\section*{Hole diffusion around an electron-beam generation sphere in n-type GaN}

\subsection*{Question}

A steady beam of 5 keV electrons with a current $I_b$ of 10 pA generates electron--hole pairs in n-type GaN at 300 K. The pairs arise at a total rate $G$, spread uniformly over a sphere of radius $R$. The crystal around the sphere is taken as infinite, so the entrance surface of the beam is left out. Excess holes of density $p$ diffuse with a constant coefficient $D$ and recombine with a constant lifetime $\tau$; drift in an electric field is left out. The diffusion length is $L=\sqrt{D\tau}$.

The table gives the excess hole density at the centre of the sphere and at two distances $r$ from it, both outside the sphere. The values are made for this exercise, in the form in which a carrier-transport calculation with statistical noise would return them, and are rounded to three figures.

\begin{center}
\begin{tabular}{lcc}
Reading & $r$ (nm) & $p$ ($\mu$m$^{-3}$)\\
\hline
$p_0$ & 0 & 431\\
$p_1$ & 150 & 61\\
$p_2$ & 300 & 6.81
\end{tabular}
\end{center}

Each reading has an independent relative standard error $\sigma$ of 2\%, which includes the rounding.

For the pair rate, a fraction $f$ of the beam energy is assumed to leave with backscattered electrons, with $f$ equal to 0.2. The mean deposited energy per pair is assumed to be $\kappa E_g$, with $\kappa$ equal to 3. The band gap $E_g$ of GaN is 3.44 eV at 300 K (compiled value, Wing 2021). The rate $G$ is assumed to carry a relative standard error $\sigma_G$ of 10\%, independent of the readings.

\begin{enumerate}
\item[(a)] Derive $p(r)$ inside and outside the sphere, and the peak density. [5 marks]
\item[(b)] Infer $L$. [2 marks]
\item[(c)] Infer $R$, and show that the solution is unique. [4 marks]
\item[(d)] Infer $\tau$ and $D$. [3 marks]
\item[(e)] Derive how errors in the readings and in $G$ carry through to the four parameters. [6 marks]
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Density profile and peak}

The generation rate per volume inside the sphere is $g=3G/(4\pi R^3)$; outside it is zero. In the steady state the hole balance is
\begin{equation}
\frac{D}{r^2}\frac{d}{dr}\left(r^2\frac{dp}{dr}\right)-\frac{p}{\tau}+g\,\Theta(R-r)=0 ,
\end{equation}
where $\Theta$ is the unit step. With $u=rp$ and $L^2=D\tau$ this becomes
\begin{equation}
u''=\frac{u-g\tau r\,\Theta(R-r)}{L^2}.
\end{equation}
A finite density at the centre requires $u(0)=0$, and the density has to vanish at infinity. Hence
\begin{equation}
u=\begin{cases} g\tau r+B\sinh(r/L), & r<R,\\ S\,e^{-r/L}, & r>R.\end{cases}
\end{equation}
Density and diffusion flux are continuous at $r=R$, so $u$ and $u'$ are continuous there. With $x=R/L$ the two conditions are
\begin{align}
g\tau R+B\sinh x&=S e^{-x},\\
g\tau L+B\cosh x&=-S e^{-x}.
\end{align}
Their sum eliminates $S$ and gives $B=-g\tau L(1+x)e^{-x}$. The first condition then gives
\begin{equation}
S=g\tau L\,k(x),\qquad k(x)=x\cosh x-\sinh x .
\label{eq:S}
\end{equation}
Inside the sphere the density is therefore
\begin{equation}
p(r)=g\tau\left[1-(1+x)e^{-x}\,\frac{\sinh(r/L)}{r/L}\right].
\end{equation}
The function $\sinh z/z$ grows with $z>0$, so $p$ falls from the centre to the edge of the sphere. Outside, $p=S e^{-r/L}/r$ falls further. The centre is thus the peak, and since $\sinh z/z\to1$ for $z\to0$,
\begin{equation}
p_0=\frac{3G\tau}{4\pi R^3}\,h(x),\qquad h(x)=1-(1+x)e^{-x}.
\label{eq:peak}
\end{equation}

Two checks follow. First, the integral of $p$ over all space equals $G\tau$, as the balance of total generation and total recombination demands. Secondly, $h(x)\to x^2/2$ for $x\to0$, which together with $L^2=D\tau$ gives
\begin{equation}
p_0\to\frac{3G}{8\pi DR}\qquad (R\ll L).
\label{eq:small}
\end{equation}
In this limit the lifetime drops out.

\subsubsection*{(b) Diffusion length}

Both outer readings obey $r_ip_i=S e^{-r_i/L}$. Their ratio removes $S$:
\begin{equation}
L=\frac{r_2-r_1}{\ln\left[r_1p_1/(r_2p_2)\right]} .
\label{eq:L}
\end{equation}
The readings give $L$ = 100 nm.

The factors $r_i$ in the logarithm come from the spherical spreading. Leaving them out adds $\ln(r_2/r_1)>0$ to the denominator and gives the too small value of 68.4 nm. An answer with this error earns 1 mark.

\subsubsection*{(c) Radius of the generation sphere}

With $L$ known, the outer amplitude is $S=r_1p_1e^{r_1/L}$. Dividing the peak density \eqref{eq:peak} by the amplitude \eqref{eq:S} removes $g\tau$, and with it both $G$ and $\tau$:
\begin{equation}
Q\equiv\frac{p_0L}{r_1p_1e^{r_1/L}}=\frac{h(x)}{k(x)} .
\label{eq:Q}
\end{equation}
The left side is known from the data; its value is 1.05.

For uniqueness, write
\begin{equation}
h(x)=\int_0^x t\,e^{-t}\,dt,\qquad k(x)=\int_0^x t\sinh t\,dt .
\end{equation}
The logarithmic slope of the right side of \eqref{eq:Q} is $-m$, with
\begin{equation}
m=-\frac{d\ln(h/k)}{d\ln x}=\frac{x^2\sinh x}{k(x)}-\frac{x^2e^{-x}}{h(x)} .
\label{eq:m}
\end{equation}
For $0<t<x$ one has $\sinh t<\sinh x$ and $e^{-t}>e^{-x}$. Hence $k<\tfrac12x^2\sinh x$ and $h>\tfrac12x^2e^{-x}$. The first term of $m$ thus exceeds 2, the second is below 2, and $m>0$. The ratio $h/k$ falls strictly. It behaves as $3/(2x)$ for $x\to0$ and tends to zero for $x\to\infty$, because $h\to1$ while $k$ grows without bound. Each positive $Q$ therefore belongs to one value of $x$.

The numerical root of \eqref{eq:Q} is $x$ = 0.800, so that $R=xL$ = 80.0 nm. This radius is smaller than $r_1$, as the use of the outer solution at $r_1$ requires.

\subsubsection*{(d) Lifetime and diffusion coefficient}

The deposited power divided by the energy per pair gives
\begin{equation}
G=\frac{(1-f)\,I_b\,E_b}{e\,\kappa E_g},
\end{equation}
where $E_b$ is the beam energy per electron and $e$ the elementary charge. The result is $G$ = 24.2 ns$^{-1}$. Solving \eqref{eq:peak} for the lifetime gives
\begin{equation}
\tau=\frac{4\pi R^3p_0}{3G\,h(x)},\qquad D=\frac{L^2}{\tau}.
\label{eq:tau}
\end{equation}
The values are $\tau$ = 200 ps and $D$ = 0.501 cm$^2$/s. They rest on the assumed $f$ and $\kappa$ and belong to the model system.

The density levels off towards the centre of the sphere and falls steeply outside it, and the curve passes through all three readings. Plotted is $p(r)$ from part (a) with the inferred values $L$ = 100 nm, $R$ = 80.0 nm and $\tau$ = 200 ps, at the pair rate $G$ = 24.2 ns$^{-1}$; the vertical line marks the edge of the sphere.

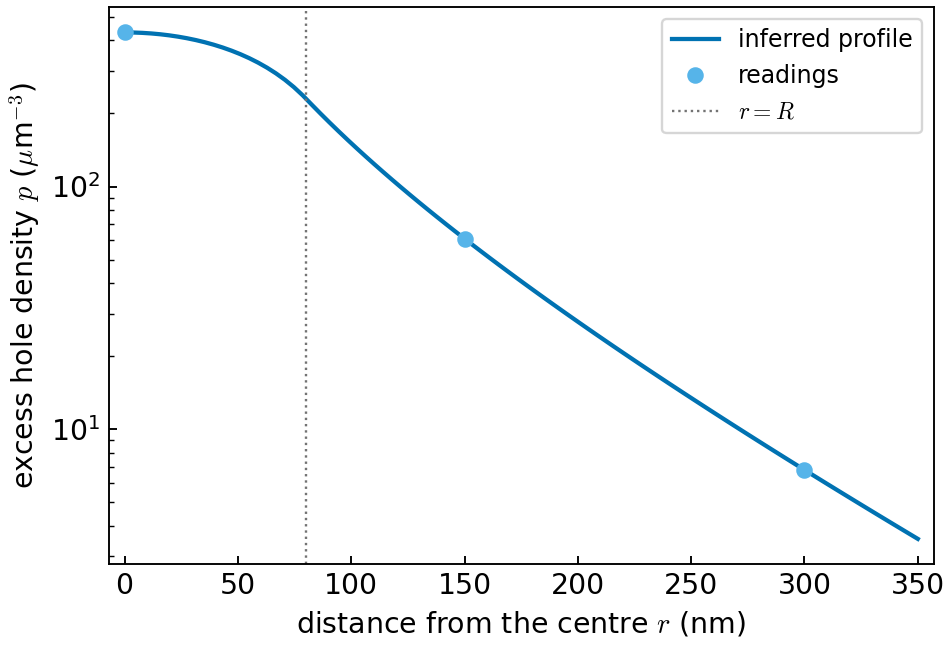

The small-sphere form \eqref{eq:small} with the same $G$, $D$ and $R$ would give a peak of 721 $\mu$m$^{-3}$ in place of 431 $\mu$m$^{-3}$. It lies too high because $e^{-t}<1$ makes $h(x)<x^2/2$: recombination lowers the peak.

\subsubsection*{(e) Propagation of errors}

Let $\delta_i=d\ln p_i$ and $\gamma=d\ln G$ be small relative errors, kept to first order. The distances $r_1$ and $r_2$ are taken as free of error. From \eqref{eq:L},
\begin{equation}
\lambda\equiv d\ln L=a(\delta_2-\delta_1),\qquad a=\frac{L}{r_2-r_1}.
\end{equation}
The logarithm of the left side of \eqref{eq:Q} changes by
\begin{equation}
d\ln Q=\delta_0-\delta_1+(1+b)\lambda,\qquad b=\frac{r_1}{L}.
\end{equation}
The term $b\lambda$ stems from extrapolating the outer profile back with an erroneous $L$. Since $d\ln Q=-m\,d\ln x$,
\begin{equation}
\xi\equiv d\ln x=-\frac{\delta_0-\delta_1+(1+b)\lambda}{m},\qquad d\ln R=\lambda+\xi .
\end{equation}
The logarithmic slope of $h$ is $w=x^2e^{-x}/h(x)$, and \eqref{eq:tau} gives
\begin{equation}
d\ln\tau=3(\lambda+\xi)+\delta_0-w\xi-\gamma,\qquad d\ln D=2\lambda-d\ln\tau .
\end{equation}
At the inferred parameters $m$ = 1.62 and $w$ = 1.50. The coefficients of the relative errors are then:

\begin{center}
\begin{tabular}{lcccc}
 & $\delta_0$ & $\delta_1$ & $\delta_2$ & $\gamma$\\
\hline
$d\ln L$ & 0 & $-0.67$ & $0.67$ & 0\\
$d\ln R$ & $-0.62$ & $0.98$ & $-0.36$ & 0\\
$d\ln\tau$ & $0.08$ & $0.46$ & $0.46$ & $-1$\\
$d\ln D$ & $-0.08$ & $-1.79$ & $0.87$ & $1$
\end{tabular}
\end{center}

A common calibration error $\delta_0=\delta_1=\delta_2=\delta$ gives $\lambda=\xi=0$. It leaves $L$ and $R$ unchanged, raises $\ln\tau$ by $\delta$ and lowers $\ln D$ by $\delta$. The coefficients of the three readings accordingly add up to 0 for $L$ and $R$, to 1 for $\tau$ and to $-1$ for $D$.

For independent errors the variances add. If $c_i$ are the coefficients of the readings and $c_G$ that of $\gamma$, the relative standard error of a parameter is
\begin{equation}
s=\sqrt{\sigma^2\left(c_0^2+c_1^2+c_2^2\right)+c_G^2\sigma_G^2}.
\end{equation}
For the diffusion length this reduces to $s_L=\sqrt2\,\sigma L/(r_2-r_1)$, so a wider spacing of the outer points at the same $\sigma$ improves $L$ in inverse proportion.

\begin{center}
\begin{tabular}{lccc}
Parameter & Value & $s$, readings alone & $s$, with $G$\\
\hline
$L$ & 100 nm & 1.9\% & 1.9\%\\
$R$ & 80.0 nm & 2.4\% & 2.4\%\\
$\tau$ & 200 ps & 1.3\% & 10\%\\
$D$ & 0.501 cm$^2$/s & 4.0\% & 11\%
\end{tabular}
\end{center}

The error of $G$ is the larger contribution to both $\tau$ and $D$. The two lengths do not depend on $G$; their standard errors are 1.9 nm for $L$ and 1.9 nm for $R$.